# Does a poorly conducting electrolyte make a dissolving p-silicon front unstable?

## Question

I am dissolving a p-type silicon wafer anodically at constant current, in an electrolyte whose resistivity is higher than that of the wafer. Should I expect the resistive instability, in which a small dent draws extra current and grows? I cannot tell whether the large resistivity of the liquid helps or hinders it. Is there a model small enough to solve by hand that settles the sign, and how does it relate to the growth rate of a ripple on a continuous front?

## Answer

For two ohmic media joined by a thin interface, the instability needs the **silicon** to be the more resistive one, so in your case small ripples decay. A model with two strips, the fewest that can differ in depth, shows this in closed form and gives the same growth-rate formula as a continuous front.

### Premises

- Silicon of resistivity $\rho_s$ lies above the front, at larger $z$, and electrolyte of resistivity $\rho_e$ lies below it. Both are uniform, ohmic and semi-infinite, and the potential $\phi$ follows the front without delay.
- The anodic current flows toward $-z$ and is counted positive in that direction, so its density is $\rho^{-1}\,\partial\phi/\partial z$. Its lateral mean is held at $j>0$.
- Dissolving one atom passes $n$ elementary charges $q$ and removes the atomic volume $\Omega$. A local current density $j_{\rm loc}>0$ therefore moves the front into the silicon at speed $b\,j_{\rm loc}$, with $b=\Omega/(nq)$.
- The interface has zero thickness and an isotropic surface energy $\gamma>0$. The potential drop across it is

$$\phi_s-\phi_e=U_0+r\,j_{\rm loc}+U_\gamma .$$

Here $U_0$ is a constant, $r\ge0$ is the interfacial resistance (resistance times area), and $U_\gamma$ is the surface energy created per unit charge passed.

### The two-strip model

Divide the cell into strips of width $w$ parallel to $z$, alternating 1, 2, 1, 2, with nothing depending on $y$. Each strip has one potential $\phi_{1,2}(z)$ and one flat dissolving face. Measured from the mean front, the faces lie at $h_1=u$ and $h_2=-u$ with $u>0$, so strip 1 is the dent. They carry the current densities $j+\delta$ and $j-\delta$. The mean front then advances at $bj$, and

$$\frac{du}{dt}=b\,\delta .$$

Where neighbouring strips contain the same medium, a lateral current density $(\phi_1-\phi_2)/(\rho w)$ flows between them. In the band $|z|<u$, where strip 1 contains electrolyte and strip 2 silicon, the model allows no lateral current.

**The bulk.** Each strip touches the other kind on both sides, so charge conservation outside the band reads

$$\phi_1''=\frac{2}{w^2}(\phi_1-\phi_2),\qquad \phi_2''=\frac{2}{w^2}(\phi_2-\phi_1).$$

The mean potential is linear in $z$ and carries $j$. The half difference $\psi=(\phi_1-\phi_2)/2$ obeys

$$\psi''=k^2\psi,\qquad k=\frac{2}{w}.$$

Take the solutions that decay away from the band, $e^{-kz}$ in the silicon and $e^{kz}$ in the electrolyte. Since $\psi'/\rho=\delta$ at both edges of the band,

$$\psi(u)=-\frac{\rho_s\delta}{k},\qquad \psi(-u)=\frac{\rho_e\delta}{k}. \tag{1}$$

Each medium thus resists the uneven part of the current as a slab of thickness $1/k$ would.

**The surface energy.** A zigzag through the centres of the faces has length $2\sqrt{w^2+(h_1-h_2)^2}$ per period. The model takes $\gamma$ times the quadratic term of this length as its excess energy per period and per unit length in $y$:

$$E=\frac{\gamma}{w}(h_1-h_2)^2 .$$

Advancing face 1 by $dh_1$ passes the charge $w\,dh_1/b$ per unit length, so on that face

$$U_\gamma=\frac{b}{w}\frac{\partial E}{\partial h_1}=\frac{4\gamma b\,u}{w^2}=\gamma b k^2u .$$

Face 2 has the opposite value. The same $k$ therefore governs both the spreading of the current and the capillary voltage.

**Matching.** From $z=u$ down to $z=-u$, strip 1 crosses its face and a length $2u$ of electrolyte, while strip 2 crosses a length $2u$ of silicon and its face:

$$\phi_1(u)-\phi_1(-u)=U_0+(r+2u\rho_e)(j+\delta)+\gamma bk^2u,$$

$$\phi_2(u)-\phi_2(-u)=U_0+(r+2u\rho_s)(j-\delta)-\gamma bk^2u .$$

Half the difference of the left sides is $\psi(u)-\psi(-u)$, which by (1) equals $-(\rho_s+\rho_e)\delta/k$. Solving for $\delta$ gives

$$\delta=\frac{\left[(\rho_s-\rho_e)\,j-\gamma bk^2\right]u}{r+(\rho_s+\rho_e)(1/k+u)}. \tag{2}$$

The factor $\rho_s-\rho_e$ arises because a dent replaces silicon by electrolyte. If the electrolyte is the more resistive, the path through the dent gets worse, the dent receives less current, and the rest of the front catches up.

### Solution in closed form

With (2), the equation of motion becomes

$$\frac{du}{dt}=\frac{\sigma u}{1+u/u_*},\qquad u_*=\frac1k+\frac{r}{\rho_s+\rho_e},$$

where

$$\boxed{\;\sigma=\frac{b\,k\left[(\rho_s-\rho_e)\,j-\gamma b k^2\right]}{\rho_s+\rho_e+r\,k}\;} \tag{3}$$

Separating variables, with $u(0)=u_0$, gives

$$\ln\frac{u}{u_0}+\frac{u-u_0}{u_*}=\sigma t,\qquad u(t)=u_*\,W\!\left(\frac{u_0}{u_*}\,e^{u_0/u_*+\sigma t}\right), \tag{4}$$

with $W$ the principal branch of the Lambert function. For $u\ll u_*$ this reduces to $u=u_0e^{\sigma t}$. In the strip model the sign of $\sigma$ decides between growth and decay at any amplitude for which both faces dissolve, that is, for $|\delta|<j$.

### Comparison with the continuous front

Now take a smooth front $h=\epsilon(t)\cos kx$ with arbitrary wave number $k>0$, and work to first order in $\epsilon$. Laplace's equation gives, apart from constants,

$$\phi_s=\rho_s jz+Ae^{-kz}\cos kx,\qquad \phi_e=\rho_e jz+Be^{kz}\cos kx .$$

The normal current density $j+\delta\cos kx$ is the same on both sides, so $A=-\rho_s\delta/k$ and $B=\rho_e\delta/k$, as in (1). The Gibbs–Thomson relation gives $U_\gamma=-\gamma b\,\partial_x^2h=\gamma bk^2h$. At $z=h$ the interface condition is then

$$(\rho_s-\rho_e)\,j\epsilon+A-B=r\delta+\gamma bk^2\epsilon .$$

With $d\epsilon/dt=b\delta=\sigma\epsilon$, this yields (3) again. The two models share the function $\sigma(k)$, but a period $2w$ means $k=2/w$ for the strips and $k=\pi/w$ for the cosine.

The denominator of (3) is positive, so $r$ changes the rate without changing its sign. There are two cases:

- For $\rho_e\ge\rho_s$, every ripple decays. In the limit $\rho_e\to\infty$ at fixed $j$, the rate tends to $-bjk$.
- For $\rho_s>\rho_e$, ripples grow if $k<k_c$, where $k_c=\sqrt{(\rho_s-\rho_e)j/(\gamma b)}$.

A laterally unbounded front admits arbitrarily small $k$, so it is unstable if and only if $\rho_s>\rho_e$. The two-strip model has a single $k$, and it needs $w>w_c=2/k_c$ as well.

### Numbers

Take a model cell at $j$ = 10 mA/cm², with these assumed parameters: $\rho_s$ = 100 Ω cm, $r$ = 1 Ω cm², $\gamma$ = 1 J/m², $\Omega$ = 0.02 nm³ and $n$ = 2. Its mean front advances at 6.24 nm/s. The table gives the two-strip rate $\sigma$ in s⁻¹ for three assumed electrolyte resistivities, of which the first represents your case.

| $\rho_e$ (Ω cm) | $w$ = 1 µm | $w$ = 20 µm | $w$ = 200 µm |
|---|---|---|---|
| 500 | −3.94 × 10⁻⁴ | −1.56 × 10⁻⁴ | −3.57 × 10⁻⁵ |
| 100 | −1.54 × 10⁻⁴ | −3.25 × 10⁻⁷ | −1.30 × 10⁻⁹ |
| 20 | −1.05 × 10⁻⁴ | 4.42 × 10⁻⁵ | 2.27 × 10⁻⁵ |

In the second row the resistivities are equal, and the decay comes from surface energy alone. In the third row the silicon is the more resistive and $w_c$ = 1.77 µm, so the narrowest strips are stable and the two wider ones are unstable. The continuous front in that electrolyte is unstable at wavelengths above $2\pi/k_c$ = 5.55 µm.

The strip width $w$ varies continuously in the figure, which shows the rate (3) for $\rho_e$ = 500, 100 and 20 Ω cm, with $\rho_s$ = 100 Ω cm, $j$ = 10 mA/cm² and the other parameters as in the table. Only the curve for $\rho_e<\rho_s$ crosses zero, at $w_c$, beyond which it passes through a maximum. For equal resistivities the rate approaches zero from below as the strips widen, and in your case it is more negative still at every width.

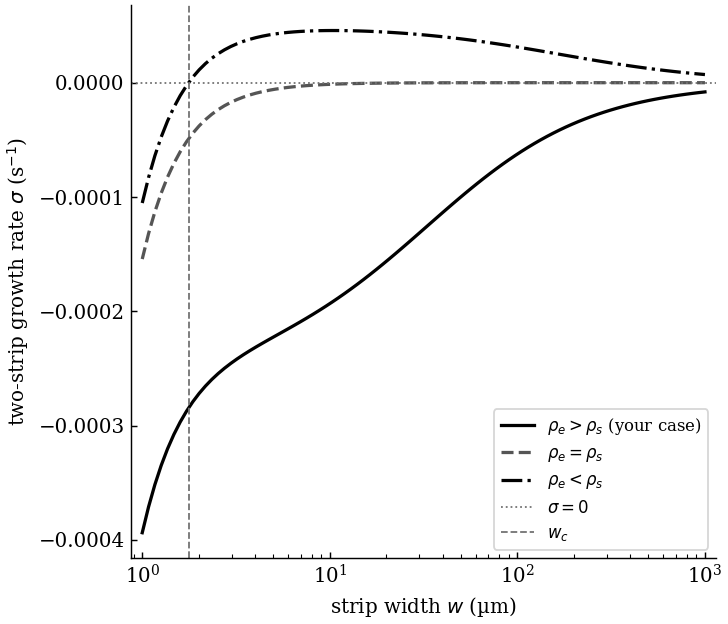

For your case, take the first row with $w$ = 20 µm, for which $u_*$ = 26.7 µm. A dent with $u_0$ = 2 µm initially receives 4.7 % less than the mean current density. By (4) its depth is halved after

$$t_{1/2}=\frac{\ln2+u_0/(2u_*)}{|\sigma|},$$

which is 4680 s, during which the mean front advances by 29.2 µm. A small cosine ripple of the same period has $\sigma$ = −1.81 × 10⁻⁴ s⁻¹. In both models, dissolution in the more resistive electrolyte flattens the front.